\section*{Cohesive law of a relaxed stack of lattice planes}

\subsection*{Question}

I am modelling a metal wiring line that is pulled apart normal to a set of lattice planes. For two rigid halves separated by $d$ beyond their equilibrium spacing, I take the energy per area to be $-W(1+d/l)e^{-d/l}$ with $W=2\gamma$. This should give a stiffness $C=W/l^2$ and a peak traction $W/(el)$.

If I instead stretch a stack with many gaps and let it find its lowest-energy state, I am told that the response is linear up to a total opening $2\sqrt{\gamma N/C}$, that the peak traction is $2\sqrt{C\gamma/N}$, and that the work is still $2\gamma$. Can this be derived in two independent ways? And what changes if one gap contains hydrogen?

\subsection*{Answer}

Let the stack have $N$ gaps between $N+1$ rigid planes, with forces acting across each gap separately. Tensile traction and opening are positive, and all energies are per area. Measured from the closed state, the energy of one gap is
\begin{equation}
\phi(d)=W f(d/l),\qquad f(x)=1-(1+x)e^{-x}.
\end{equation}
The relaxed stack at total opening $\delta$ has the energy
\begin{equation}
E_N(\delta)=\min\Big\{\sum_{i=1}^N\phi(d_i):\ \sum_{i=1}^N d_i=\delta\Big\}.
\end{equation}
Write $x_i=d_i/l$ and $s=\delta/(l\sqrt N)$, so that $\sum_i x_i=s\sqrt N$. The coarse-grained law is the limit $N\to\infty$ at fixed $s>0$. The claim is
\begin{equation}
\frac{E_N}{W}\to\min\Big(\frac{s^2}{2},\,1\Big),
\qquad\text{that is}\qquad
E(\delta)=\min\Big(\frac{C\delta^2}{2N},\,2\gamma\Big).
\end{equation}
The two branches meet at $s=\sqrt2$. With $W=Cl^2=2\gamma$, the critical opening and the traction reached there are
\begin{equation}
\delta_c=l\sqrt{2N}=2\sqrt{\frac{\gamma N}{C}},\qquad
T_c=\frac{C\delta_c}{N}=2\sqrt{\frac{C\gamma}{N}}.
\end{equation}
Beyond $\delta_c$ the limiting energy is constant and the traction is zero. The work is the area of a triangle, $\tfrac12T_c\delta_c=2\gamma$.

\subsection*{Derivation 1: equilibrium and stability}

\textbf{One gap.} Differentiating the energy gives
\begin{equation}
\phi'(d)=\frac{W d}{l^2}e^{-d/l},\qquad
\phi''(d)=\frac{W}{l^2}\Big(1-\frac dl\Big)e^{-d/l}.
\end{equation}
Hence $C=\phi''(0)=W/l^2$. The traction rises until $d=l$ and falls afterwards, so its peak is $\phi'(l)=W/(el)$. The work of complete separation is $\phi(\infty)-\phi(0)=W$.

\textbf{Which states can be minima?} A minimum exists: at fixed total opening, an unbounded set of $x_i$ must include values tending to $-\infty$, where $f\to\infty$, while $f\ge0$ everywhere. At the minimum all gaps carry the same traction $T$, so
\begin{equation}
x_i e^{-x_i}=\tau,\qquad \tau=\frac{Tl}{W}.
\end{equation}
Since the total opening is positive, $\tau>0$ and every $x_i>0$. For $\tau<1/e$ this equation has one root below 1 and one above 1. The case $\tau=1/e$ would put every gap at $x_i=1$, which requires $N=s^2$ and is excluded for $N>s^2$.

Suppose two gaps sit at the upper root $y>1$. Opening one by a small $\varepsilon$ and closing the other by $\varepsilon$ changes the scaled energy, to second order, by
\begin{equation}
f''(y)\,\varepsilon^2=(1-y)e^{-y}\varepsilon^2<0.
\end{equation}
Such a state is not a minimum. Two candidates remain: all gaps equal, or one gap at $y>1$ with the other $N-1$ at a common $x<1$.

\textbf{The uniform state.} Here $x_i=s/\sqrt N$, and the expansion $f(x)=x^2/2+O(x^3)$ gives
\begin{equation}
N f\!\left(\frac{s}{\sqrt N}\right)\to\frac{s^2}{2}.
\end{equation}

\textbf{The state with one open gap.} The constraint $(N-1)x+y=s\sqrt N$ gives $x<s\sqrt N/(N-1)$, so $x\to0$. Equal tractions then require $ye^{-y}\to0$ with $y>1$. Thus $y\to\infty$ and $f(y)\to1$, and no sequence of such states has a limiting energy below 1.

A trial state with all the opening in one gap has energy $f(s\sqrt N)<1$. The comparison is therefore as follows.
\begin{itemize}
\item For $s<\sqrt2$, the uniform energy tends to $s^2/2<1$, so the uniform state is the minimum for large $N$.
\item For $s>\sqrt2$, the uniform energy tends to $s^2/2>1$, so the minimum has one open gap. Its energy is below 1 by the trial state and therefore tends to 1.
\end{itemize}

\textbf{The traction.} In the uniform state
\begin{equation}
T=\frac{C\delta}{N}\,e^{-s/\sqrt N},
\end{equation}
so $T$ divided by $C\delta/N$ tends to 1. In the minimum with one open gap, $(N-1)f(x)+f(y)<1$ and $f(y)\to1$, which forces $(N-1)f(x)\to0$. Hence $\sqrt N\,x\to0$ and $\sqrt N\,T\to0$. On the scale $1/\sqrt N$ of $T_c$, the traction rises linearly and drops to zero at $s=\sqrt2$. This proves the law for $s\ne\sqrt2$.

\subsection*{Derivation 2: upper and lower bounds on the energy}

This route does not solve for equilibrium. It encloses the minimum energy between two bounds.

\textbf{One gap.} For $x\ge0$ the exponential series gives
\begin{equation}
f(x)=e^{-x}\sum_{k\ge2}\frac{x^k}{k!}.
\end{equation}
Keeping the first term gives a lower bound, and $k!\ge2\,(k-2)!$ gives an upper bound:
\begin{equation}
\frac{x^2}{2}e^{-x}\le f(x)\le\frac{x^2}{2}\qquad(x\ge0).
\end{equation}
For $x=-y\le0$ the series is $f=\sum_{k\ge2}(k-1)y^k/k!$, so $f(x)\ge x^2/2$. Direct subtraction gives
\begin{equation}
f(x+\eta)-f(x)=e^{-x}\big[f(\eta)+x(1-e^{-\eta})\big].
\end{equation}
For $x,\eta\ge0$ the right side is non-negative, so $f$ does not decrease with opening. Dividing by $\eta$ and letting $\eta\to0$ gives the slope $xe^{-x}$, because $f(\eta)$ is of second order. The traction is therefore $(W/l)xe^{-x}$. Its ratio to $d=lx$ tends to $C=W/l^2$ as $x\to0$. The inequality $e^{x-1}\ge x$, with equality at $x=1$, gives the peak $W/(el)$.

\textbf{Upper bound.} Insert two trial states, one with equal gaps and one with a single open gap. For every $N$,
\begin{equation}
\frac{E_N}{W}\le\min\Big(N f\!\left(\tfrac{s}{\sqrt N}\right),\,f(s\sqrt N)\Big)\le\min\Big(\frac{s^2}{2},1\Big).
\end{equation}

\textbf{Lower bound.} Choose $0<r<R$ and consider any state with the prescribed total opening.
\begin{enumerate}
\item If its scaled energy exceeds 1, it exceeds $f(R)$.
\item If some $x_i\ge R$, its scaled energy is at least $f(R)$.
\item Otherwise all $x_i<R$ and the scaled energy is at most 1. At most $1/f(r)$ gaps can have $x_i>r$, and together they contribute at most $R/f(r)$ to the opening.
\end{enumerate}
In the third case the remaining gaps, at most $N$ in number, have $x_i\le r$ and $f(x_i)\ge e^{-r}x_i^2/2$. For $N$ large enough their total opening is positive, and the Cauchy--Schwarz inequality gives
\begin{equation}
\sum_i f(x_i)\ge\frac{e^{-r}}{2}\Big(s-\frac{R}{f(r)\sqrt N}\Big)^2.
\end{equation}
Combining the cases and letting $N\to\infty$,
\begin{equation}
\liminf_{N\to\infty}\frac{E_N}{W}\ge\min\Big(f(R),\,\frac{e^{-r}s^2}{2}\Big).
\end{equation}
Now let $R\to\infty$ and $r\to0$. The lower bound becomes $\min(1,s^2/2)$ and meets the upper bound. The slope of this limiting energy gives $T=C\delta/N$ below $\delta_c$ and $T=0$ above it, hence the stated $T_c$ and the work $2\gamma$.

\subsection*{What each route assumes}

Both routes assume the binding law, rigid planes, independent gap energies, no thermal motion, access to the lowest-energy state, and $N\to\infty$ at fixed $\delta/\sqrt N$.

Derivation 1 also uses the shape of the traction curve: one rise, one peak, then softening. In return it identifies the minimizing states and gives the limit of their tractions.

Derivation 2 uses the quadratic bounds near closure, the monotonic rise of the energy with opening, and its saturation at $W$. It needs no stability analysis, and it covers $s=\sqrt2$. It obtains the coarse-grained traction as the slope of the limiting energy.

\subsection*{One gap with hydrogen}

Let one gap contain a fixed amount of hydrogen, and let its energy be $W_H f(d/l_H)$ with $0<W_H<W$. The other gaps keep $W$ and $l$.

Derivation 2 carries over. For the upper bound, either keep the hydrogen gap closed and share $\delta$ among the other $N-1$ gaps, or open the hydrogen gap alone. For the lower bound, a hydrogen gap with $d\ge Rl$ costs at least $W_H f(Rl/l_H)$, which tends to $W_H$ as $R\to\infty$. If it is narrower, it removes at most $R$ from the scaled opening left to the other gaps, which does not affect the limit. Therefore
\begin{equation}
E(\delta)=\min\Big(\frac{C\delta^2}{2N},W_H\Big),\quad
\delta_{c,H}=\sqrt{\frac{2W_HN}{C}},\quad
T_{c,H}=\sqrt{\frac{2CW_H}{N}}.
\end{equation}
The linear slope is unchanged, while the critical opening and the peak traction both fall by the factor $\sqrt{W_H/W}$.

\subsection*{Numbers for a model metal line}

Take a line of length 100 nm along the pulling direction, with an assumed plane spacing $b=$ 0.2 nm and an assumed modulus for uniaxial strain $M=$ 300 GPa. Then $N=$ 500, and $C=M/b=$ 150 GPa/\AA. The works of separation are assumed to be $W=$ 5 J/m$^2$ for a clean gap and $W_H=$ 3.2 J/m$^2$ for the gap with hydrogen. That gap is also assumed to have the same initial stiffness $C$, so $l_H=\sqrt{W_H/C}$.

\begin{center}
\begin{tabular}{lcc}
Quantity & Clean & One gap with hydrogen\\
\hline
Length $l$ or $l_H$ (nm) & 0.0577 & 0.0462\\
Peak traction, rigid separation (GPa) & 31.9 & 25.5\\
Critical opening, relaxed stack (nm) & 1.83 & 1.46\\
Peak traction, relaxed stack (GPa) & 5.48 & 4.38\\
\end{tabular}
\end{center}

The relaxed entries are the limiting law evaluated at this $N$. In the clean stack, the ratio of relaxed to rigid peak traction is $e\sqrt{2/N}=$ 0.172. With hydrogen, all four entries are multiplied by $\sqrt{W_H/W}=$ 0.800.

The finite stack can be compared with the limit by equating the energies of the two trial states, $Nf(s/\sqrt N)=f(s\sqrt N)$. For the clean line, this crossing lies at 1.02 times the limiting $\delta_c$, and the uniform state there carries 0.958 times the limiting $T_c$.

The figure compares the energy of the clean stack with all gaps equally stretched to that of a single open gap, either clean or with hydrogen, at the same total opening $\delta$ and for $N=$ 500. At small openings the equally stretched stack has the lowest energy. As $\delta$ grows, its curve first crosses that of the hydrogen gap and only later, at 1.87 nm, that of the clean gap.

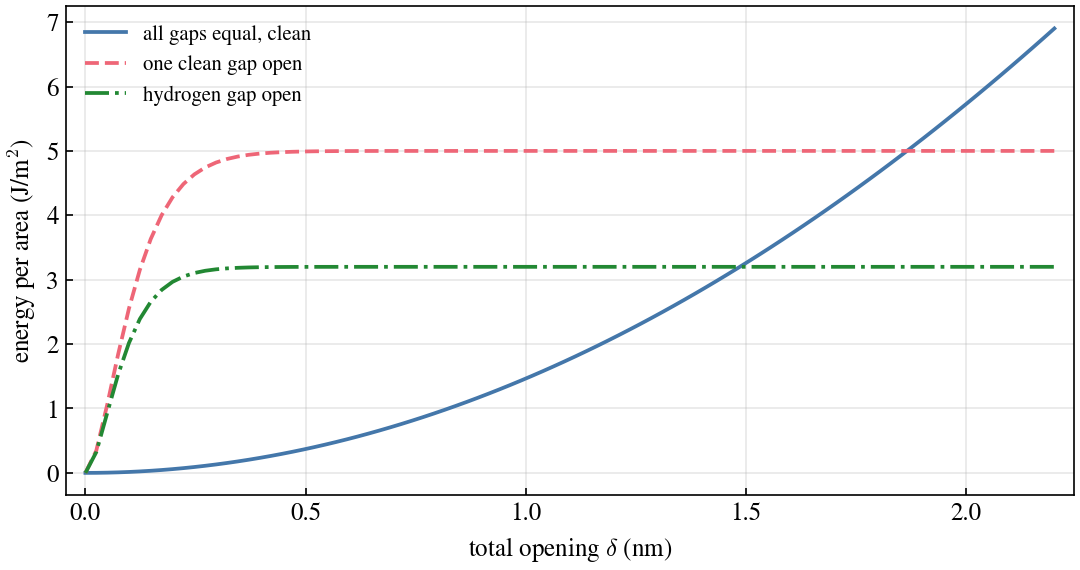

